Linewidth reduction by a dispersive external mirror

A semiconductor amplifier closed on one side by a long Bragg grating has a mirror whose reflection depends on frequency. An InP amplifier coupled to a silicon nitride grating sets the geometry. The mirror's dispersion changes the laser linewidth by a factor that follows from two slopes: that of the reflection phase and that of the reflection magnitude.

1. Conventions and result

Fields vary as exp(−iωt), so a wave travelling along +z carries exp(ikz), and a delay gives a phase that rises with ω. The mirror reflects with r(ω) = |r| exp(iφ). The laser oscillates at ω₀, and primes denote derivatives with respect to ω at ω₀:

φ′ = dφ/dω,  ρ′ = d ln|r|/dω.

The amplifier has length L_a, group index n_a and round-trip time τ_in = 2n_a L_a/c. A carrier change alters its power gain per length g and its refractive index n together. Their ratio defines the linewidth enhancement factor

α_H = −2(ω/c)(∂n/∂N)/(∂g/∂N),

with N the carrier density. It is positive when the index falls as the gain rises. Let ℓ be the change in the logarithm of the field gain per round trip, ℓ = L_a δg. The accompanying phase change is 2L_a(ω/c)δn = −α_H ℓ. A carrier change therefore multiplies the round-trip field by exp[(1 − iα_H)ℓ].

The reference laser has the same amplifier, the same circulating field and the same value r(ω₀), but its mirror has no dispersion. Its linewidth is Δν₀. The result is

Δν = Δν₀/F²,  F = 1 + (φ′ + α_H ρ′)/τ_in.

Under the opposite time factor exp(+iωt) the reflection coefficient is the complex conjugate. Its phase is −φ and its magnitude is unchanged. The first slope term then enters with a minus sign, while the second keeps its sign as long as α_H is defined as above.

2. Route one: balance of the round trip in the frequency domain

Step 1. Without noise, the field reproduces itself after one round trip at ω₀. Shift the frequency by δω and the gain logarithm by ℓ. To first order the round-trip factor becomes exp(Λ), with

Λ = (1 − iα_H)ℓ + iτ_in δω + (ρ′ + iφ′)δω.

The three parts come from the carriers, the propagation through the amplifier and the mirror.

Step 2. Spontaneous emission adds a field in each round trip. Divide this added field by the circulating field and call the ratio b = p + iq, where p is in phase and q in quadrature. For slow fluctuations the field still has to reproduce itself:

exp(Λ) + b = 1, hence Λ = −b to first order.

Step 3. The real and imaginary parts are

ℓ + ρ′δω = −p,
−α_H ℓ + (τ_in + φ′)δω = −q.

The first equation fixes the gain, ℓ = −p − ρ′δω. Inserted into the second, it gives

(τ_in + φ′ + α_H ρ′)δω = −(q + α_H p),

δω = −(q + α_H p)/(τ_in F).

The ρ′ term has a direct reading. Let ρ′ and α_H be positive. A rise in frequency then raises the reflectance, the gain needed for balance falls, and the index rises. The round-trip phase grows, which opposes the original rise in frequency.

Step 4. Let p and q be uncorrelated, with equal time-integrated correlation functions D = ∫⟨p(t)p(t+s)⟩ds over all s. The frequency fluctuation then has the time-integrated correlation

S = D(1 + α_H²)/(τ_in F)².

Over a long time t the phase variance is S|t|. For Gaussian phase fluctuations the field correlation is proportional to exp(−S|t|/2). By the Wiener–Khinchin theorem its Fourier transform is the optical spectrum, a Lorentzian of full width S at half maximum in angular frequency. In ordinary frequency,

Δν = D(1 + α_H²)/(2π τ_in² F²).

The reference laser has the same D, α_H and τ_in, and F = 1. Dividing the two linewidths gives Δν = Δν₀/F².

3. Route two: phase steps after single emission events in the time domain

Step 1. Write the field that travels towards the mirror as a(t) exp(−iω₀t). A component of a that varies as exp(−iΩt) is reflected with

r(ω₀ + Ω) = r(ω₀)[1 + (ρ′ + iφ′)Ω]

to first order. Multiplication by Ω equals the operation i d/dt on this component. The reflected envelope is therefore

r(ω₀)[a + (iρ′ − φ′) da/dt].

Step 2. The amplifier returns this envelope after τ_in. At ω₀ the constant round-trip factor is 1, so

a(t + τ_in) = exp[(1 − iα_H)ℓ][a + (iρ′ − φ′) da/dt] + f(t),

where f is the field added by spontaneous emission. For a slow envelope, a(t + τ_in) = a + τ_in da/dt. Keeping first-order terms gives

(τ_in + φ′ − iρ′) da/dt = (1 − iα_H)ℓ a + f.

Step 3. Set a = a₀ exp(u + iθ), where u is the logarithmic amplitude deviation and θ the phase. Also set T = τ_in + φ′ and f/a = p + iq. Division by a and separation into real and imaginary parts give

T du/dt + ρ′ dθ/dt = ℓ + p,
T dθ/dt − ρ′ du/dt = −α_H ℓ + q.

Multiply the first line by α_H and add the second. The gain variable cancels:

(T + α_H ρ′) dθ/dt + (α_H T − ρ′) du/dt = q + α_H p.

After an emission event has ended, the right side is zero. The combination (T + α_H ρ′)θ + (α_H T − ρ′)u then stays constant while amplitude and carriers relax.

Step 4. The amplitude has to return to its steady value. Describe the carriers near the operating point by

dℓ/dt = −Γℓ − Gu,

with positive constants Γ and G: gain deviations decay, and a stronger field depletes the gain. Between events, solving the two field equations for du/dt gives

du/dt = ℓ τ_in F/(T² + ρ′²).

Differentiating once and inserting the carrier equation yields

d²u/dt² + Γ du/dt + [G τ_in F/(T² + ρ′²)]u = 0.

All coefficients are positive when F > 0, and u then decays to zero. For F < 0 one solution grows, so the steady state is unstable.

Step 5. Consider one emission event with random optical phase χ. Let its in-band part contribute ∫(p + iq)dt = η exp(iχ), where η is a small time. Integrate the combined equation of step 3 from before the event until relaxation is complete. The amplitude starts and ends at u = 0, so its term vanishes. The lasting phase step is

Δθ = η(sin χ + α_H cos χ)/(τ_in F).

Averaging over χ gives ⟨Δθ⟩ = 0 and

⟨Δθ²⟩ = η²(1 + α_H²)/(2τ_in² F²).

Step 6. Let the events be independent and occur at a mean rate W. The Poisson distribution of their number gives the phase correlation exp[−W|t|(1 − ⟨cos Δθ⟩)]. For small steps the exponent is −W|t|⟨Δθ²⟩/2. The spectrum is again Lorentzian, with the width

Δν = W⟨Δθ²⟩/(2π) = Wη²(1 + α_H²)/(4π τ_in² F²).

The reference laser has the same W and η, with F = 1. The ratio is again Δν = Δν₀/F². The two absolute widths agree when D = Wη²/2.

4. What each route assumes

Both routes assume:
• a single oscillating mode and small fluctuations;
• a reflection whose logarithm is linear in frequency over the band of the fluctuations considered;
• an amplifier whose gain does not vary with frequency over that band;
• a constant α_H that links every gain change to its index change;
• no reflection at the joint between amplifier and mirror;
• equal spontaneous emission and equal circulating field in the two lasers compared.

Route one further assumes:
• fluctuations slow enough for the round-trip balance to hold at each moment;
• uncorrelated in-phase and quadrature noise of equal strength;
• Gaussian phase fluctuations, with a frequency-noise spectrum that is flat over the linewidth.
It needs no carrier rate equation, but it does not test whether the steady state is stable.

Route two further assumes:
• independent events with uniformly distributed optical phase and small phase steps;
• an envelope that stays slow during the whole relaxation, so that the first-order mirror response holds there too;
• a return of the amplitude to its steady value, which the stated carrier equation provides for F > 0;
• observation times long compared with the relaxation.
It needs no Gaussian premise.

5. Worked example: a uniform Bragg mirror

Take a lossless uniform grating of length L_m, group index n_m and coupling coefficient κ, with no reflection from its far end. Let ω_B be its Bragg frequency. Define K = κL_m and x = (ω − ω_B)n_m L_m/c. With z measured in units of L_m, the forward and backward amplitudes A and B obey

dA/dz = ixA + iKB,  dB/dz = −ixB − iKA,  B(1) = 0.

With s = K² − x², the reflection coefficient B(0)/A(0) is

r = iK/(√s coth √s − ix).

The edges of the stop band lie at x = ±K, where s = 0. Near them √s coth √s = 1 + s/3 to first order in s. Since ds/dx = −2x, differentiation gives, at either edge,

d ln r/dx = (2x/3 + i)/(1 − ix) = [−x/3 + i(1 + 2x²/3)]/(1 + x²).

The real part is the slope of ln|r|, and the imaginary part is the slope of φ. With T_m = n_m L_m/c, the time for one pass through the grating, the two edges have

F = 1 + (T_m/τ_in)(1 + 2K²/3 ± α_H K/3)/(1 + K²).

The plus sign belongs to the low-frequency edge, x = −K, and the minus sign to the high-frequency edge, x = K.

The numbers below describe a model device. The amplifier has an assumed length of 1 mm and an assumed group index of 3.6. The grating has an assumed length of 20 mm, an assumed group index of 2 and an assumed coupling coefficient of 0.5 cm⁻¹. The assumed linewidth enhancement factor is 4. The round-trip phase is taken to be tuned so that the laser oscillates at the chosen edge.

These values give τ_in = 24.0 ps, T_m = 133 ps and K = 1. Each edge lies 1.19 GHz from the Bragg frequency. The power reflectance there is 0.500 at both edges, so one reference linewidth serves for both. Let it be an assumed 1 MHz.

Low-frequency edge:
φ′/τ_in = 4.63
α_H ρ′/τ_in = 3.70
F = 9.33
F² = 87.1
Δν = 11.5 kHz

High-frequency edge:
φ′/τ_in = 4.63
α_H ρ′/τ_in = −3.70
F = 1.93
F² = 3.71
Δν = 270 kHz

The mirror delay and the reflectance are the same at both edges. The sign of the reflectance slope alone makes the linewidth at the high-frequency edge 23.5 times that at the low-frequency edge.

The detuning x is varied across the stop band, from the low-frequency edge to the high-frequency edge, in the plot of Δν/Δν₀ = 1/F², with K = 1 and T_m/τ_in = 5.56 held fixed and the round-trip phase tuned for oscillation at each x. For α_H = 4 the ratio rises steadily from the low-frequency edge to the high-frequency edge. For α_H = 0 only the phase slope acts, and the ratio is nearly flat and the same at both edges.

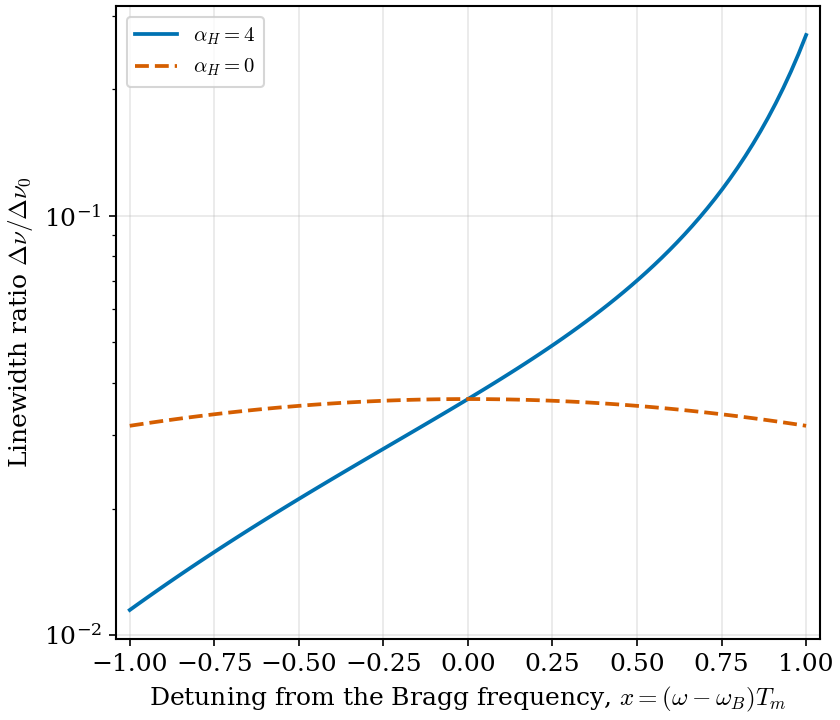

